\section{The excited-state Lagrangian on two sites}

\subsection{General statement}

Let $i,j$ denote occupied, $a,b$ virtual and $p,q$ any real orbitals of a closed-shell ground state, and consider singlet excitations with an adiabatic density functional and a fraction $c_x$ of exact exchange. With
\begin{align}
(A+B)_{ia,jb}&=F_{ab}\delta_{ij}-F_{ij}\delta_{ab}+4(ia|jb)+4f^{xc}_{ia,jb}-c_x[(ib|ja)+(ij|ab)],\\
(A-B)_{ia,jb}&=F_{ab}\delta_{ij}-F_{ij}\delta_{ab}+c_x[(ib|ja)-(ij|ab)],
\end{align}
where $f^{xc}$ is the second derivative of the functional with respect to the total density, define
\begin{align}
G&=\tfrac12(X+Y)^T(A+B)(X+Y)+\tfrac12(X-Y)^T(A-B)(X-Y),\\
L&=G-\omega(X\cdot X-Y\cdot Y-1)+\sum_{ia}Z_{ia}F_{ia}-\sum_{p\le q}W_{pq}(S_{pq}-\delta_{pq}).
\end{align}
Stationarity in $X,Y$ gives the response equations; in $\omega,Z,W$ it gives normalisation, $F_{ia}=0$ and orthonormality. At this point $L=\omega$. Stationarity under the rotation $\delta\phi_i=\kappa_{ia}\phi_a$, $\delta\phi_a=-\kappa_{ia}\phi_i$ gives
\begin{equation}
(A+B)Z=-R,\qquad R_{ia}=\partial G/\partial\kappa_{ia},
\end{equation}
because $F_{ia}$ responds to $\kappa$ through $A+B$. The density changes by $4\kappa_{ia}\phi_i\phi_a$, so $R_{ia}$ contains $8\sum g^{xc}_{ia,jb,kc}(X+Y)_{jb}(X+Y)_{kc}$, with $g^{xc}$ the third functional derivative. In pure TDHF, $g^{xc}=0$.

The Fock terms of $G$ are $\sum T_{ab}F_{ab}+\sum T_{ij}F_{ij}$, with
\begin{align}
T_{ab}&=\tfrac12\sum_i[(X+Y)_{ia}(X+Y)_{ib}+(X-Y)_{ia}(X-Y)_{ib}],\\
T_{ij}&=-\tfrac12\sum_a[(X+Y)_{ia}(X+Y)_{ja}+(X-Y)_{ia}(X-Y)_{ja}].
\end{align}
For a parameter $\xi$, stationarity leaves the explicit derivative at fixed coefficients, amplitudes and multipliers:
\begin{equation}
\frac{d\omega}{d\xi}=\sum_{ab}T_{ab}h^\xi_{ab}+\sum_{ij}T_{ij}h^\xi_{ij}+\sum_{ia}Z_{ia}h^\xi_{ia}-\sum_{p\le q}W_{pq}S^\xi_{pq}+I^\xi .
\label{eq:grad}
\end{equation}
Here $I^\xi$ collects the derivatives of the interaction terms. If the basis moves, the density at fixed coefficients changes, and $I^\xi$ also contains $g^{xc}$ contracted twice with $X+Y$.

\subsection{Two sites, two electrons}

Take a model donor pair in a semiconductor, with one orthonormal function per site, site energies $\pm v$, hopping $-t$ and interaction energy $\sum_s e(n_s)$,
\begin{equation}
e(n)=\tfrac14Un^2+\tfrac1{24}q(n-1)^4,\qquad t>0,\quad U,q\ge0 .
\end{equation}
The first term is the on-site Coulomb energy $Un^2/2$ less exchange $Un^2/4$, so $q=0$ is TDHF; the second term is a density functional. Write
\begin{equation}
\phi_i=(\cos\theta,\sin\theta),\quad \phi_a=(-\sin\theta,\cos\theta),\quad m=\cos2\theta,\quad \sigma=\sin2\theta=\sqrt{1-m^2},
\end{equation}
with $0<m<1$. The site densities are $1\pm m$, and $F_{ia}=0$ requires
\begin{equation}
v=-m\left(\frac t\sigma+\frac U2+\frac{qm^2}6\right).
\label{eq:v}
\end{equation}
The orbital energies are $\varepsilon_{i,a}=U/2\mp t/\sigma$. On-site exchange cancels in $A-B$. With $\Delta=2t/\sigma$ and $k=2e''=U+qm^2$,
\begin{equation}
A-B=\Delta,\qquad A+B=\Delta+k\sigma^2,\qquad \omega^2=\Delta(\Delta+k\sigma^2).
\label{eq:w}
\end{equation}
Normalisation, $(X+Y)(X-Y)=1$, gives
\begin{equation}
\rho\equiv(X+Y)^2=\frac\Delta\omega,\qquad T\equiv T_{aa}=-T_{ii}=\frac12\left(\frac\Delta\omega+\frac\omega\Delta\right).
\end{equation}

On the two sites, $\phi_i\phi_a=(-\sigma/2,\sigma/2)$, $\phi_a^2-\phi_i^2=(-m,m)$ and $e'''=(qm,-qm)$. Rotating the orbitals in $G=T(F_{aa}-F_{ii})+2\rho\sum_s e''\phi_i^2\phi_a^2$ therefore yields
\begin{align}
R&=4(T+\rho)\sum_s e''\phi_i\phi_a(\phi_a^2-\phi_i^2)+8\rho\sum_s e'''(\phi_i\phi_a)^3\nonumber\\
&=2k\sigma m(T+\rho)-2qm\sigma^3\rho,\qquad Z=-\frac{R}{\Delta+k\sigma^2}.
\end{align}
Projecting $\partial L/\partial\phi_i$ and $\partial L/\partial\phi_a$ on the orbitals fixes the remaining multipliers:
\begin{align}
W_{aa}&=T\varepsilon_a+\tfrac12k\sigma^2\rho,\qquad W_{ia}=Z\varepsilon_i-k\sigma m\rho,\\
W_{ii}&=-T\varepsilon_i+\tfrac12k\sigma^2\rho-km(mT+\tfrac12\sigma Z)+qm^2\sigma^2\rho .
\end{align}

\subsection{Gradient and direct check}

Let the site distance $d$ enter through $dt/dd=-t/\lambda$ alone. Then $S^d=0$ and $I^d=0$. Since $\partial h/\partial t$ has elements $-\sigma$ ($ii$), $\sigma$ ($aa$) and $-m$ ($ia$), Eq.~(\ref{eq:grad}) becomes
\begin{equation}
\frac{d\omega}{dd}=-\frac t\lambda\,(2\sigma T-mZ).
\label{eq:model}
\end{equation}
Direct differentiation needs no multiplier. At fixed $v$, Eq.~(\ref{eq:v}) gives $dm/dt=-2m\sigma^2/(2t+k\sigma^3)$, and Eq.~(\ref{eq:w}) then gives
\begin{equation}
\frac{d\omega}{dt}=\frac1\omega\left[\frac{4t}{\sigma^2}+k\sigma-\frac{2m^2t\,(4t/\sigma^2-k\sigma+2q\sigma^3)}{2t+k\sigma^3}\right].
\end{equation}
Inserting $T$ and $Z$ shows that this equals $2\sigma T-mZ$ identically.

For numbers, assume $t=10$ meV, $U=20$ meV, $q=10$ meV, $m=0.6$ and $\lambda=2$ nm. Equation~(\ref{eq:v}) sets $v=-13.9$ meV.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
$\Delta$ & $25$ meV\\
$\omega$ & $31.7$ meV\\
$T$ & $1.028$\\
$Z$ & $-0.9059$\\
$W_{ii},\ W_{aa},\ W_{ia}$ & $6.75,\ 29.1,\ -6.68$ meV\\
$d\omega/dd$, Eq.~(\ref{eq:model}) & $-10.942$ meV/nm\\
$d\omega/dd$, displaced sites & $-10.942$ meV/nm\\
$d\omega/dd$, $g^{xc}$ omitted from $R$ & $-11.305$ meV/nm\\
\hline
\end{tabular}
\end{center}

The displaced value is a central difference with steps of $0.002$ nm, solving Eq.~(\ref{eq:v}) anew for $m$ at fixed $v$. It confirms the Lagrangian gradient and rejects the value without $g^{xc}$.

The gradients with and without $g^{xc}$ coincide at $q=0$, the TDHF limit, and separate as $q$ grows, the one without $g^{xc}$ being too negative. Plotted is $d\omega/dd$ from Eq.~(\ref{eq:model}) against $q$, with $t=10$ meV, $U=20$ meV, $m=0.6$ and $\lambda=2$ nm held fixed, so that $v$ follows $q$ through Eq.~(\ref{eq:v}).

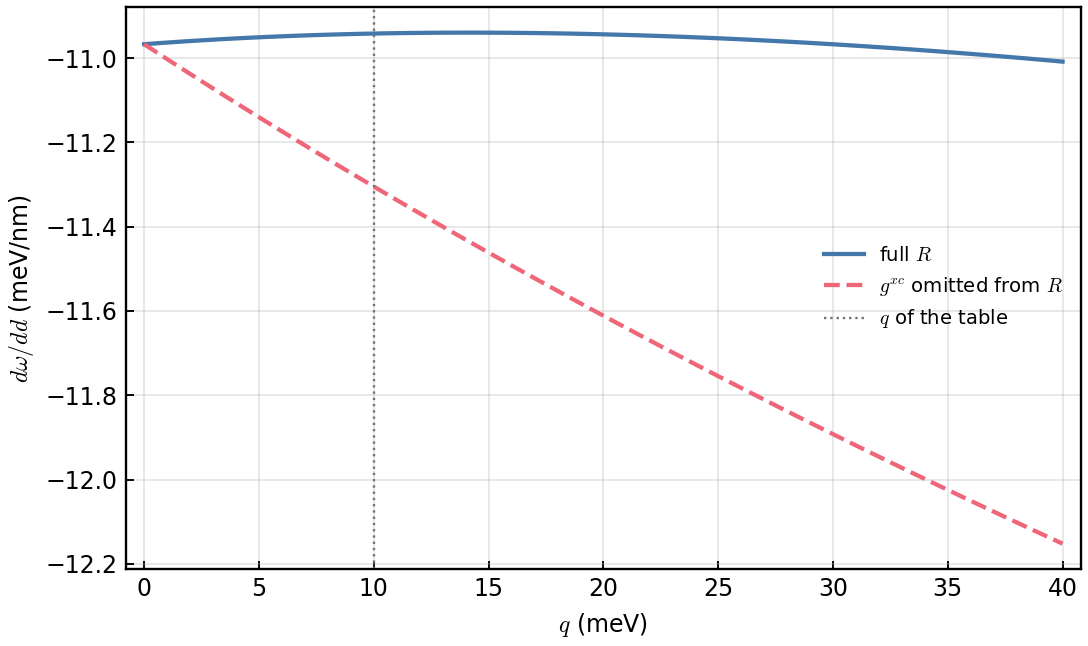

The excited-state gradient adds the ground-state term. Stationarity of the ground-state energy gives $dE_0/dt=-2\sigma$, hence $dE_0/dd=8$ meV/nm and $d(E_0+\omega)/dd=-2.94$ meV/nm. For these parameters the electronic energy pulls the sites together in the ground state and pushes them apart in the excited state.